# Can a sign-free determinant QMC estimator have infinite variance?

I am working through determinant quantum Monte Carlo for the half-filled repulsive Hubbard model on the square lattice. The weight is non-negative, so there is no sign problem. But the Green function is the inverse of the very matrix whose determinant makes up the weight, and I see nothing that keeps this determinant from vanishing.

What does such a zero do to the transverse spin correlation? Does its variance exist, and does the error still fall as one over the square root of the number of samples? If not, can the sampling be repaired without changing the quantity being computed?

---

## Answer

At a simple zero the weight vanishes as $x^2$, where $x$ is the distance from the zero, while the transverse spin estimator grows as $1/x^2$. The mean stays finite, the variance diverges, and the error of $N$ independent samples falls as $N^{-1/3}$. Sampling with one extra time slice, integrated over its fields, restores a finite variance and the $N^{-1/2}$ law. Each of these statements is derived below, with its premises.

### 1. Model and conventions

Take a finite square lattice of $n$ sites, with open boundaries or with periodic boundaries and even side lengths. It splits into two sublattices, labelled by signs $\eta_i=\pm1$. The Hamiltonian is $\hat H=\hat K+\hat V$, with

$$\hat K=\sum_{ij\sigma}k_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},\qquad \hat V=-\frac U2\sum_i\hat m_i^2,\qquad \hat m_i=\hat n_{i\uparrow}-\hat n_{i\downarrow}.$$

Here $k_{ij}=-t$ for nearest neighbours and zero otherwise, and $U>0$. Since $(\hat n_{i\uparrow}-\frac12)(\hat n_{i\downarrow}-\frac12)=\frac14-\frac12\hat m_i^2$, this is the Hubbard model at half filling, up to a constant.

Divide the inverse temperature into $L$ slices, $\beta=L\Delta\tau$, and define $\hat{\mathcal T}=e^{-\Delta\tau\hat K}e^{-\Delta\tau\hat V}$. The target, at fixed $L$ and $\Delta\tau$, is the staggered transverse correlation of two different sites $i$ and $j$:

$$\bar O=\frac{\operatorname{Tr}\hat O\hat{\mathcal T}^L}{\operatorname{Tr}\hat{\mathcal T}^L},\qquad \hat O=\eta_i\eta_j\,\hat S_j^+\hat S_i^-,\qquad \hat S_j^+=c^\dagger_{j\uparrow}c_{j\downarrow}.$$

Decouple the interaction on each site and slice with a continuous real field:

$$e^{\Delta\tau U\hat m^2/2}=\int d\phi\;p(\phi)\,e^{\lambda\phi\hat m},\qquad p(\phi)=\frac{e^{-\phi^2/2}}{\sqrt{2\pi}},\qquad\lambda^2=U\Delta\tau .$$

Write $X$ for all $nL$ fields and $p(X)$ for the product of their Gaussians. The Gaussian average of $e^{\pm\lambda\phi}$ is

$$h=e^{\lambda^2/2}>1 .$$

Throughout, Monte Carlo samples are taken to be independent.

### 2. The weight and the estimator

At fixed $X$ the fermions are free. Let $T=e^{-\Delta\tau k}$, and let $\Phi_\ell$ be the diagonal matrix of the fields on slice $\ell$. The one-particle propagators are

$$B_\sigma=Te^{\sigma\lambda\Phi_L}\cdots Te^{\sigma\lambda\Phi_1},$$

with $\sigma=+1$ for up and $-1$ for down. The free-fermion trace formula gives the weight and the equal-time Green function:

$$w=\det(1+B_\uparrow)\det(1+B_\downarrow),\qquad G^\sigma_{ij}=\langle c_{i\sigma}c^\dagger_{j\sigma}\rangle_X=\left[(1+B_\sigma)^{-1}\right]_{ij}.$$

Abbreviate $B=B_\uparrow$, $G=G^\uparrow$ and $D=\det(1+B)$. Hopping connects opposite sublattices, so the diagonal matrix $\eta$ obeys $\eta k\eta=-k$ and $\eta T\eta=T^{-1}$. Because $T$ is symmetric, each down-spin factor satisfies

$$\eta\,Te^{-\lambda\Phi}\,\eta=T^{-1}e^{-\lambda\Phi}=\left[(Te^{\lambda\Phi})^{-1}\right]^{\mathsf T}.$$

Taking the inverse transpose preserves the order of a product, so $B_\downarrow=\eta\,(B^{-1})^{\mathsf T}\eta$. Now use $\det(1+B^{-1})=D/\det B$ and $(1+B^{-1})^{-1}=1-G$:

$$w=qD^2,\qquad G^\downarrow=\eta\,(1-G)^{\mathsf T}\eta,\qquad q=\frac1{\det B}=e^{-\lambda\sum\phi}.\tag{1}$$

The sum runs over all fields, and $\det T=1$ because $k$ is traceless. Thus $w\ge0$, which is the absence of a sign problem. The sign of $D$ itself is left free.

The operator factorises as $\hat S_j^+\hat S_i^-=(c^\dagger_{j\uparrow}c_{i\uparrow})(c_{j\downarrow}c^\dagger_{i\downarrow})$. The two spin species are independent at fixed $X$, so for $i\ne j$ its average is $-G^\uparrow_{ij}G^\downarrow_{ji}$. By (1), $G^\downarrow_{ji}=-\eta_i\eta_jG_{ij}$. The estimator of $\hat O$ is therefore

$$O=G_{ij}^2=\frac{A^2}{D^2},\tag{2}$$

where $A$ is the $(i,j)$ element of the adjugate of $1+B$, by Cramer's rule.

### 3. The mean exists and the variance does not

The simulation draws $X$ with density $pw/Z$, where $Z=\int pw\,dX$. Define

$$g=wO=qA^2 .$$

The first two moments are then

$$\bar O=\frac1Z\int p\,qA^2\,dX,\qquad \mathbb E[O^2]=\frac1Z\int p\,\frac{qA^4}{D^2}\,dX.\tag{3}$$

Each of $q$, $A$ and $D$ is a finite sum of exponentials of linear forms in the fields. Any product of them therefore has a finite Gaussian integral, and **the mean is finite**. The same argument makes the mean square of each element of $G$ finite, so estimators linear in the Green functions have finite variance. In the second moment of $O$, a factor $D^2$ remains in the denominator.

To see its effect, single out the field $\phi$ on site $i$ in slice 1. Put $z=e^{\lambda\phi}$ and call the remaining fields $Y$. The rightmost factor of $B$ multiplies column $i$ of $B$ by $z$, and $z$ occurs nowhere else. A determinant is linear in each column, so

$$D=a+bz,\qquad q=q_Y/z,$$

where $a$, $b$ and $q_Y$ depend on $Y$. The cofactor $A$ is formed by deleting column $i$ and row $j$, so it is independent of $z$. At fixed $Y$, the density of $\phi$ and the estimator are

$$\rho(\phi)=\frac{p(\phi)\,(a+bz)^2}{z\,Z_Y},\qquad O=\frac{A^2}{(a+bz)^2}.\tag{4}$$

The Gaussian averages of $z$ and $1/z$ both equal $h$, which gives the normalisation and the conditional mean:

$$Z_Y=(a^2+b^2)h+2ab,\qquad \bar O_Y=\frac{A^2h}{Z_Y}.\tag{5}$$

**Premise on zeros.** There is a configuration $Y$ with $ab<0$ and $A\neq0$. Section 7 exhibits one.

For such a $Y$, the determinant vanishes at $z_0=-a/b$, that is, at $\phi_0=\lambda^{-1}\ln z_0$. With $x=\phi-\phi_0$ we have $D=a(1-e^{\lambda x})\simeq-\lambda ax$. As $x\to0$, equation (4) becomes

$$\rho\simeq\gamma x^2,\qquad O\simeq\frac\kappa{x^2},\qquad \gamma=\frac{p(\phi_0)\lambda^2a^2}{z_0Z_Y},\qquad \kappa=\frac{A^2}{\lambda^2a^2}.\tag{6}$$

The integrand of the mean, $\rho O\to\gamma\kappa$, is regular. The integrand of the second moment, $\rho O^2\simeq\gamma\kappa^2/x^2$, is not integrable.

The coefficients $a$, $b$ and $A$ are continuous in $Y$. The conditions $ab<0$ and $A\ne0$ therefore hold on an open set of $Y$, which has positive probability. The integrand in (3) is non-negative, so Tonelli's theorem allows the integral over $\phi$ to be done first. It is infinite throughout that open set, and hence

$$\operatorname{Var}O=\infty .$$

The continuity of the fields is a needed premise here. With finitely many field configurations, each moment would be a finite sum.

### 4. The tail of the distribution

Keep $Y$ fixed. The condition $O>y$ means $|1-e^{\lambda x}|<r$, with $r=|A/a|/\sqrt y$. For $r<1$ this is the window

$$\frac{\ln(1-r)}\lambda<x<\frac{\ln(1+r)}\lambda .\tag{7}$$

For large $y$ it shrinks to $|x|<\sqrt{\kappa/y}$. Integrating $\gamma x^2$ over this interval gives

$$P(O>y)\simeq C\,y^{-3/2},\qquad C=\tfrac23\,\gamma\,\kappa^{3/2}.\tag{8}$$

The probability density of the estimator is minus the derivative of (8):

$$P(O)\simeq\tfrac32\,C\,O^{-5/2}.$$

Moments of order below $3/2$ converge, and those of order $3/2$ or higher diverge. If values above $y$ are left out, the second moment grows with the cutoff as

$$W(y)=\int_0^yO^2P(O)\,dO\simeq3C\sqrt y .\tag{9}$$

To pass from fixed $Y$ to the full distribution, one more premise is needed: $y^{3/2}P(O>y\,|\,Y)$ is bounded, uniformly in $y$, by a function of $Y$ with finite mean. Dominated convergence then gives (8) for the full distribution, with $C$ replaced by its average over $Y$. Configurations with $ab>0$ count as $C=0$ in this average, because $O$ is then bounded as a function of $\phi$. The divergence of the variance in Section 3 did not use this premise.

### 5. Why the error falls as $N^{-1/3}$

Consider a distribution with $O\ge0$ and the tail (8). For $s>0$, integration by parts gives

$$\mathbb E\left[e^{-sO}-1+sO\right]=s\int_0^\infty(1-e^{-sy})\,P(O>y)\,dy .$$

Substitute $\omega=sy$ and let $s\to0$. Since $y^{3/2}P(O>y)$ is bounded and tends to $C$, the right side approaches

$$Cs^{3/2}\int_0^\infty(1-e^{-\omega})\,\omega^{-3/2}\,d\omega=2\sqrt\pi\,Cs^{3/2}.$$

Terms of order $s^2$ vanish faster than this, so

$$\ln\mathbb E\,e^{-s(O-\bar O)}\simeq2\sqrt\pi\,Cs^{3/2}.$$

Let $\bar O_N$ be the mean of $N$ samples, and define

$$\xi=\frac{N(\bar O_N-\bar O)}{(CN)^{2/3}} .$$

For independent samples the logarithms add. Setting $s=\theta/(CN)^{2/3}$ with $\theta>0$ gives

$$\ln\mathbb E\,e^{-\theta\xi}\;\longrightarrow\;2\sqrt\pi\,\theta^{3/2}\qquad(N\to\infty).$$

The limit is independent of $N$. It belongs to the maximally skewed stable law of index $3/2$, to which $\xi$ converges by the generalised central limit theorem. Therefore

$$\boxed{\;\bar O_N-\bar O=C^{2/3}\,N^{-1/3}\,\xi\;}\tag{10}$$

with $\xi$ of order one and not Gaussian. The average converges, but halving its error takes eight times as many samples instead of four times.

The sample variance does not settle either. By (8), $O^2$ has a tail of index $3/4$, so the same theorem makes the sum of squares scale as $N^{4/3}$ times a random factor. The sample variance then grows as $N^{1/3}$, with a prefactor that stays random however long the run.

### 6. The bridge slice

The divergence arises because the sampling density vanishes where $g$ does not. To remove it, append one more slice with fields $\phi'_1,\dots,\phi'_n$ and integrate over them:

$$F(X)=\int d\phi'\,p(\phi')\,w_{L+1}(\phi',X).\tag{11}$$

Here $w_{L+1}$ is the weight (1) for $L+1$ slices. Sampling the $(L+1)$-slice system and discarding $\phi'$ draws $X$ with density $pF/Z_F$, where $Z_F=\operatorname{Tr}\hat{\mathcal T}^{L+1}$ is finite.

**The new weight has no zeros.** Put $z'_l=e^{\lambda\phi'_l}$. A cyclic permutation of the factors, followed by the expansion in principal minors, gives

$$\det\left(1+Te^{\lambda\Phi'}B\right)=\det\left(1+BTe^{\lambda\Phi'}\right)=\sum_SM_S\prod_{l\in S}z'_l .$$

The sum runs over the $2^n$ subsets $S$ of sites. The number $M_S$ is the principal minor of $BT$ on $S$, and $M_\emptyset=1$.

By (1), $w_{L+1}$ is the square of this sum times $q/\prod_lz'_l$. In the term belonging to a pair of subsets $S$ and $S'$, site $l$ carries the factor $z'_l$ if it lies in both, $1/z'_l$ if it lies in neither, and 1 otherwise. The Gaussian averages of these factors are $h$, $h$ and 1. Hence

$$F=q\sum_{S,S'}M_S\,\Gamma_{SS'}\,M_{S'},\qquad \Gamma=\begin{pmatrix}h&1\\1&h\end{pmatrix}^{\otimes n}.\tag{12}$$

The small matrix has eigenvalues $h\pm1$, so the least eigenvalue of $\Gamma$ is $(h-1)^n>0$. It follows that

$$F\ge q\,(h-1)^n\sum_SM_S^2\ge q\,(h-1)^n.\tag{13}$$

This bound holds for every $X$, including those with $D=0$.

**The target is unchanged.** Measure on the original $L$ slices the two quantities

$$u=\frac gF=\frac{qA^2}F,\qquad v=\frac wF=\frac{qD^2}F .$$

Write $\mathbb E_F$ for averages with density $pF/Z_F$. The factor $F$ cancels in each average, and

$$\frac{\mathbb E_F[u]}{\mathbb E_F[v]}=\frac{\int pg\,dX}{\int pw\,dX}=\bar O .\tag{14}$$

The result refers to $L$ slices, so the bridge shifts neither the temperature nor the time step.

**The variances are finite.** The bound (13) gives

$$\mathbb E_F[u^2]=\frac1{Z_F}\int p\,\frac{q^2A^4}F\,dX\le\frac1{Z_F(h-1)^n}\int p\,qA^4\,dX<\infty .$$

The last integral is finite by the argument of Section 3. The same bound with $D$ in place of $A$ holds for $v$.

The error of the ratio of sample sums is

$$\frac{\sum u}{\sum v}-\bar O=\frac{\sum(u-\bar Ov)}{\sum v}.$$

The terms in the numerator have zero mean and finite variance, so the ordinary central limit theorem applies to them. The denominator divided by $N$ tends to $Z/Z_F$ by the law of large numbers. By Slutsky's theorem the error is asymptotically Gaussian, with standard deviation

$$\boxed{\;\frac{\sigma_F}{\sqrt N},\qquad \sigma_F^2=\frac{Z_F}{Z^2}\int p\,\frac{(g-\bar Ow)^2}F\,dX<\infty\;}\tag{15}$$

The integration in (11) is essential. Dividing by $w_{L+1}(\phi',X)$ instead of $F$ would put that weight in the denominator of the second moment. A simple zero of its determinant at which $g\neq0$ would then produce $\int dx/x^2$ again.

### 7. Numerical illustration on one plaquette

Take the $2\times2$ square lattice with open boundaries, and number the sites 1 to 4 around the square. The assumed model parameters are $U/t$ = 8, $t\Delta\tau$ = 0.5 and $L=4$, which give $\lambda$ = 2.0. The observable is the nearest-neighbour transverse correlation, with $i=1$ and $j=2$.

Let $\phi$ be the field on site 1 in slice 1. Fix the other 15 fields at the assumed magnitude 1, with these signs:

| Slice | Site 1 | Site 2 | Site 3 | Site 4 |
|---|---|---|---|---|
| 1 | $\phi$ | + | − | − |
| 2 | + | − | + | − |
| 3 | − | + | + | − |
| 4 | − | + | − | + |

Multiplying the $4\times4$ matrices gives $a$ = 3.15 × 10⁴, $b$ = −1.32 × 10⁵ and $A$ = −6300. Since $ab<0$ and $A\neq0$, the premise on zeros is met. By Section 3, the estimator has infinite variance in the full 16-field simulation of this model.

The remaining numbers refer to sampling $\phi$ at this fixed $Y$. The zero lies at $\phi_0$ = −0.715, and the conditional mean (5) is $\bar O_Y$ = 0.00231. Equations (6) and (8) give $\gamma$ = 0.0404, $\kappa$ = 0.0100 and $C$ = 2.69 × 10⁻⁵.

In the next table, $P(O>y)$ is the integral of the density (4) over the window (7), and $W(y)$ is the integral of $\rho O^2$ outside it. Each stands beside its asymptotic form, (8) or (9).

| $y$ | $P(O>y)$ | $Cy^{-3/2}$ | $W(y)$ | $3C\sqrt y$ |
|---|---|---|---|---|
| 1 | 2.83 × 10⁻⁵ | 2.69 × 10⁻⁵ | 1.66 × 10⁻⁴ | 8.07 × 10⁻⁵ |
| 100 | 2.69 × 10⁻⁸ | 2.69 × 10⁻⁸ | 8.98 × 10⁻⁴ | 8.07 × 10⁻⁴ |
| 10000 | 2.69 × 10⁻¹¹ | 2.69 × 10⁻¹¹ | 0.00816 | 0.00807 |

The excluded events become rarer as the cutoff rises, while the second moment keeps growing.

Now add the bridge. The matrix $BT$ depends on $z$ through a term of rank one, so each minor $M_S$ is linear in $z$. Equation (12) then takes the form

$$F=\frac{q_Y}{z}\,Q(z),\qquad Q(z)=f_0+f_1z+f_2z^2,$$

with $f_0$ = 7.50 × 10¹², $f_1$ = −5.04 × 10¹³ and $f_2$ = 2.37 × 10¹⁴. At the zero of the original weight, $Q(z_0)$ = 9.00 × 10¹². There $O$ is infinite, while $u=A^2/Q$ equals 4.41 × 10⁻⁶ and $v$ vanishes.

A non-integrable spike in $\rho O^2$ rises at $\phi_0$ = −0.715, exactly where the density $\rho$ drops to zero, while the integrand of the mean, $\rho O$, passes through smoothly. The curves are drawn against $\phi$ for the plaquette at $U/t$ = 8, with the other fields $Y$ fixed as above. With the bridge, the corresponding second-moment integrand, the new sampling density times $(u/\mathbb E_F[v])^2$, stays finite at $\phi_0$ and shows no spike.

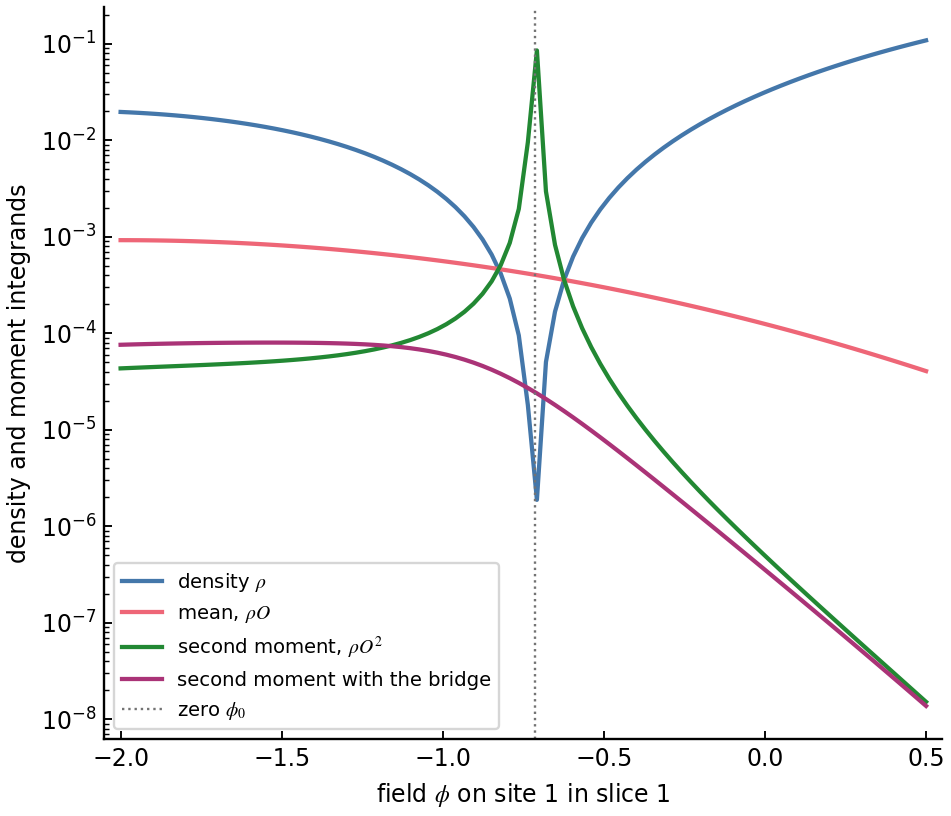

At fixed $Y$ the factor $q_Y$ cancels, and (15) becomes

$$\sigma_F^2=\frac{(f_0+f_2)h+f_1}{Z_Y^2}\int d\phi\;p(\phi)\,\frac{\left[A^2-\bar O_Y(a+bz)^2\right]^2}{z\,Q(z)} .$$

Integration gives $\sigma_F$ = 0.0131, and the ratio (14) gives 0.00231, equal to $\bar O_Y$. Both schemes thus converge to the same value. For large $N$, direct sampling has the non-Gaussian error (10), with scale 8.98 × 10⁻⁴ × $N^{-1/3}$ and infinite variance. Bridge sampling has a Gaussian error with standard deviation 0.0131 × $N^{-1/2}$.